Hahn echo of phosphorus donors in silicon: how much of the decay does the refocusing pulse itself cause?

QUESTION

I have a worked problem on enriched silicon that contains 10¹⁵ cm⁻³ phosphorus donors. The sequence is a Hahn echo: a π/2 pulse, a delay τ, a refocusing pulse of angle θ = 30°, and a second delay τ, after which the echo is read. The total evolution time is t = 2τ.

The refocusing pulse also turns the other donors' electron spins, so the dipolar field at each spin changes halfway through the sequence. I would like to calculate the resulting loss, called instantaneous diffusion.

The model is as follows.

• Every donor is neutral and carries one electron spin 1/2 with an assumed g factor of 2. The donors sit at independent, uniformly random positions.
• The host has no nuclear spins. The donor nuclei keep their states during the sequence and split the electron resonance into two lines. An assumed fraction f = 0.5 of the donors belongs to the line that the pulses address. The pulses turn all spins of this line by the same angle and leave the other line alone.
• The pulses are instantaneous on the scale of τ.

My questions:

(a) What is the time constant T_ID in the echo factor exp(−2τ/T_ID)?
(b) What is this factor at t = 10 ms, and is the echo at that time larger or smaller than with a π refocusing pulse?
(c) Which refocusing angle gives the largest echo at t = 10 ms?
(d) Suppose that a fit to the echo envelope at θ = 30° gives an exponential decay in t with time constant 25 ms. What time constant is left once instantaneous diffusion is taken out?

ANSWER

The plan is to find the effect of one partner spin on the echo, average it over the partner's position, and then insert the density of the spins that the pulse turns.

Step 1. The coupling

Write the magnetic moment of electron spin j as −γe ħ S_j, with S_j dimensionless and γe = g μB/ħ taken positive. Frequencies are angular, and the radian counts as dimensionless. Two point dipoles at distance r, whose connecting line makes the angle ϑ with the static field, have the z-z coupling

ħ A S₁z S₂z, with A = D (1 − 3 cos²ϑ)/r³ and D = μ0 γe² ħ/(4π).

The other dipolar terms are dropped on two premises. The Larmor frequency is large compared with A, which removes the terms that change the total spin projection. The difference of the two spins' resonance offsets is also large compared with A, which removes the mutual flip-flop. In the rotating frame this leaves

H/ħ = Σ_j δ_j S_jz + Σ_(j<k) A_jk S_jz S_kz,

where δ_j is the offset of spin j. The offsets are independent of one another and of the positions, and they are spread widely enough that the average of exp(iδτ) vanishes.

The units of D follow from those of its factors: μ0 in T² m³/J, γe² in 1/(s² T²), and ħ in J s. Their product is in m³/s, so D/r³ is a rate. With the assumed g factor,

γe = 1.76 × 10¹¹ s⁻¹ T⁻¹,
D = 3.26 × 10⁻¹⁹ m³/s.

Step 2. One partner spin

Follow the coherence of an observed spin with offset δ, and let its partner have projection m = ±1/2 before the refocusing pulse and m′ after it. During the first delay the observed coherence collects the phase −(δ + A m)τ. The refocusing pulse exchanges up and down in this coherence, so the second delay adds +(δ + A m′)τ. The sum is

phase = A (m′ − m) τ.

The offset δ has cancelled, which is the refocusing. The coupling cancels too if m′ = m. If the pulse has flipped the partner, m′ − m = ±1 and the phase ±Aτ remains.

A pulse of angle θ flips a spin of definite projection with probability

p = sin²(θ/2).

The first pulse has put the resonant partners into superpositions, so the use of definite projections needs a reason. After a π/2 pulse acting on a spin polarised along z, the populations of m = +1/2 and m = −1/2 are equal. The π/2 pulse also gives the partner a coherence, but by the refocusing pulse this carries the phase factor exp(±iδ′τ), where δ′ is the partner's offset, and the average over δ′ removes it. What remains is an equal mixture of the two projections. Both signs of the phase then have the same weight, and one partner multiplies the echo by

F = (1 − p) + p cos(Aτ) = 1 − p [1 − cos(Aτ)].

Several partners multiply their factors. Along each sequence of partner projections, the partners' offsets and their couplings to one another give the same phase to both sides of the observed spin's density matrix. These phases cancel.

A donor in the other hyperfine line is not turned. It has p = 0 and F = 1, so its static dipolar field is refocused. The density that enters below is therefore the resonant density n = f N_D, where N_D is the phosphorus density.

Step 3. The average over positions

Put N resonant partners at independent random places in a volume V, with n = N/V. The mean echo factor is

[1 − (p/V) J]^N = [1 − n p J/N]^N → exp(−n p J) for N → ∞ at fixed n,

where

J = ∫ [1 − cos(Aτ)] d³r.

For large r the bracket falls as 1/r⁶, so the integral converges at large distance. At small r the bracket stays between 0 and 2, so it converges there as well.

Write y = cos ϑ and K = Dτ |1 − 3y²|. The radial part at fixed y is

∫₀^∞ r² [1 − cos(K/r³)] dr.

Substitute u = K/r³. Then r³ = K/u and r² dr = −K du/(3u²), and the reversed limits absorb the minus sign:

(K/3) ∫₀^∞ (1 − cos u)/u² du.

Integrate by parts. The boundary term −(1 − cos u)/u vanishes at both ends, and the remaining integral is ∫₀^∞ (sin u)/u du = π/2. The radial part is thus πK/6.

For the directions, the sign of 1 − 3y² changes at y = 1/√3. The antiderivative y − y³ equals 2/(3√3) there and vanishes at y = 0 and y = 1. Hence

∫₋₁¹ |1 − 3y²| dy = 2 × 2 × 2/(3√3) = 8/(3√3).

The azimuth contributes 2π. Together,

J = (π/6) Dτ × 2π × 8/(3√3) = 8π² Dτ/(9√3).

Step 4. The formula

Insert D = μ0 γe² ħ/(4π):

n p J = [2π μ0 γe² ħ/(9√3)] n p τ.

Now set this equal to 2τ/T_ID. The factor 2 belongs to the total time 2τ, which leaves

1/T_ID = [π μ0 γe² ħ/(9√3)] n sin²(θ/2).

This is the required rate, with n the density of spins that the refocusing pulse turns. Call the square bracket κ. Its value is

κ = 8.26 × 10⁻¹⁹ m³/s.

(a) The time constant

The resonant density is

n = f N_D = 0.5 × 10¹⁵ cm⁻³ = 5.00 × 10²⁰ m⁻³.

The flip probability at θ = 30° is

p = sin²(θ/2) = 0.0670.

The rate for p = 1, that is for a π pulse, is

Γ = κ n = 413 s⁻¹.

Multiplication by p gives

1/T_ID = p Γ = 27.7 s⁻¹,
T_ID = 36.1 ms.

A π pulse on the same line would give 1/Γ = 2.42 ms.

The choice of n matters. If the pulse turned both hyperfine lines by the same 30°, the density would be N_D instead of f N_D, and T_ID would drop to 18.1 ms.

(b) The echo at t = 10 ms

The instantaneous-diffusion factor is

exp(−t/T_ID) = exp(−10 ms / 36.1 ms) = 0.758.

For a π pulse the corresponding factor is 0.0161.

These factors describe the decay. The size of the echo contains one more factor, because the refocusing pulse must exchange up and down in the observed spin's own coherence. For a rotation by θ about a transverse axis, the product of the two matrix elements that do this has magnitude sin²(θ/2) = p. The parts of the coherence that are not exchanged keep their offset phases and average out. Relative to an ideal π echo without decay, the echo size is therefore

E = p exp(−p Γ t).

At t = 10 ms this gives

θ = 30°: E = 0.0670 × 0.758 = 0.0508,
θ = π: E = 0.0161.

The echo with the small angle is larger, by a factor of 3.16. At t → 0 the order is reversed, since E then tends to p for the small angle and to 1 for the π pulse. The two are equal when

p exp(−p Γ t) = exp(−Γ t),

which gives

t = ln(1/p)/[(1 − p) Γ] = 7.01 ms.

Any further decay factor that does not depend on θ multiplies both sides and leaves this time unchanged.

(c) The best angle at t = 10 ms

Treat E as a function of p at fixed t:

dE/dp = (1 − p Γ t) exp(−p Γ t).

The derivative changes from positive to negative at p = 1/(Γ t), so this is the maximum, provided that Γ t ≥ 1. Here Γ t = 4.13, and the condition holds. The best flip probability is

p = 1/(Γ t) = 0.242,

and the angle between 0 and π that belongs to it is

θ = 2 arcsin √p = 58.9°.

The echo size is then E = 1/(e Γ t) = 0.0891, compared with 0.0508 at 30°. For Γ t < 1 the derivative is positive for all p up to 1, and the π pulse gives the largest echo.

The best refocusing angle moves from π to smaller values as the evolution time grows: at t = 2 ms the echo still rises all the way to π, while at 5 ms and 10 ms it passes through a maximum and then falls. The curves show the echo size E = p exp(−p Γ t) against θ for these three times, with N_D = 10¹⁵ cm⁻³ and f = 0.5 held fixed.

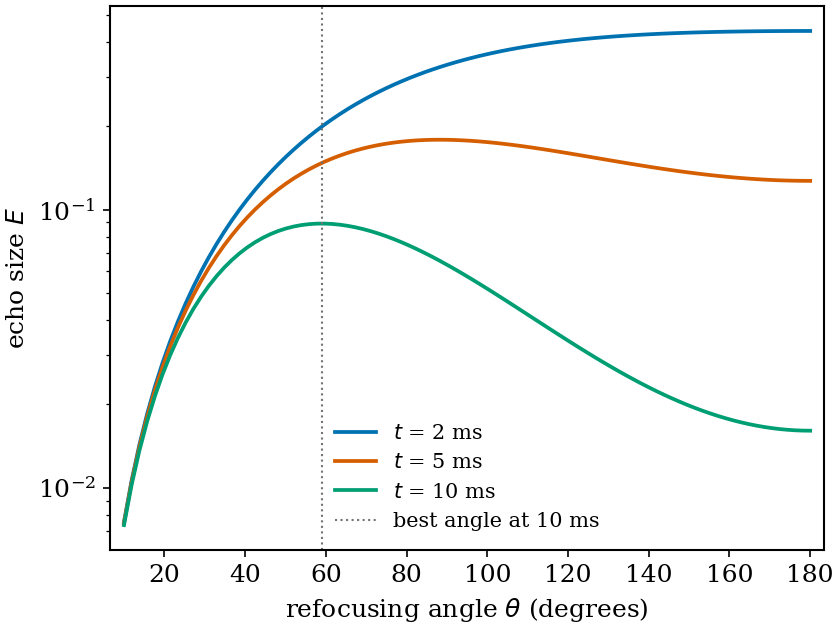

(d) What is left of the measured decay

Let the remaining processes multiply the echo by exp(−t/T_rest), with T_rest independent of θ. Multiplying exponentials adds their rates:

1/T_meas = 1/T_rest + 1/T_ID.

With T_meas = 25 ms,

1/T_rest = 40 s⁻¹ − 27.7 s⁻¹ = 12.3 s⁻¹,
T_rest = 81.1 ms.

The same sample with a π refocusing pulse would, in this model, decay with the rate 1/T_rest + Γ, and so with a time constant of 2.35 ms.

You can also find T_rest without knowing the density. The measured rate is a straight line in sin²(θ/2), with intercept 1/T_rest and slope κ n. Two angles fix both, and the slope then gives n.

How much do very close pairs matter?

The integral in Step 3 runs down to r = 0, where two donors cannot be treated as point dipoles. Suppose that no partner may sit within an assumed distance a = 10 nm of the observed donor. Since 1 − cos(Aτ) ≤ 2, this removes at most

2 n p (4π/3) a³

from the exponent p κ n t. In the ratio of the two, the density and the flip probability cancel, and the removed share is at most

8π a³/(3 κ t) = 0.00101

at t = 10 ms. The bound grows as a³ and falls as 1/t.

Summary of results

T_ID at θ = 30°: 36.1 ms
Echo factor at t = 10 ms: 0.758
Echo sizes equal for 30° and π: t = 7.01 ms
Best angle at t = 10 ms: 58.9°
Time constant left after the correction: 81.1 ms

These are results of the stated model: random point dipoles, static offsets that suppress flip-flops, and pulses that turn one hyperfine line uniformly.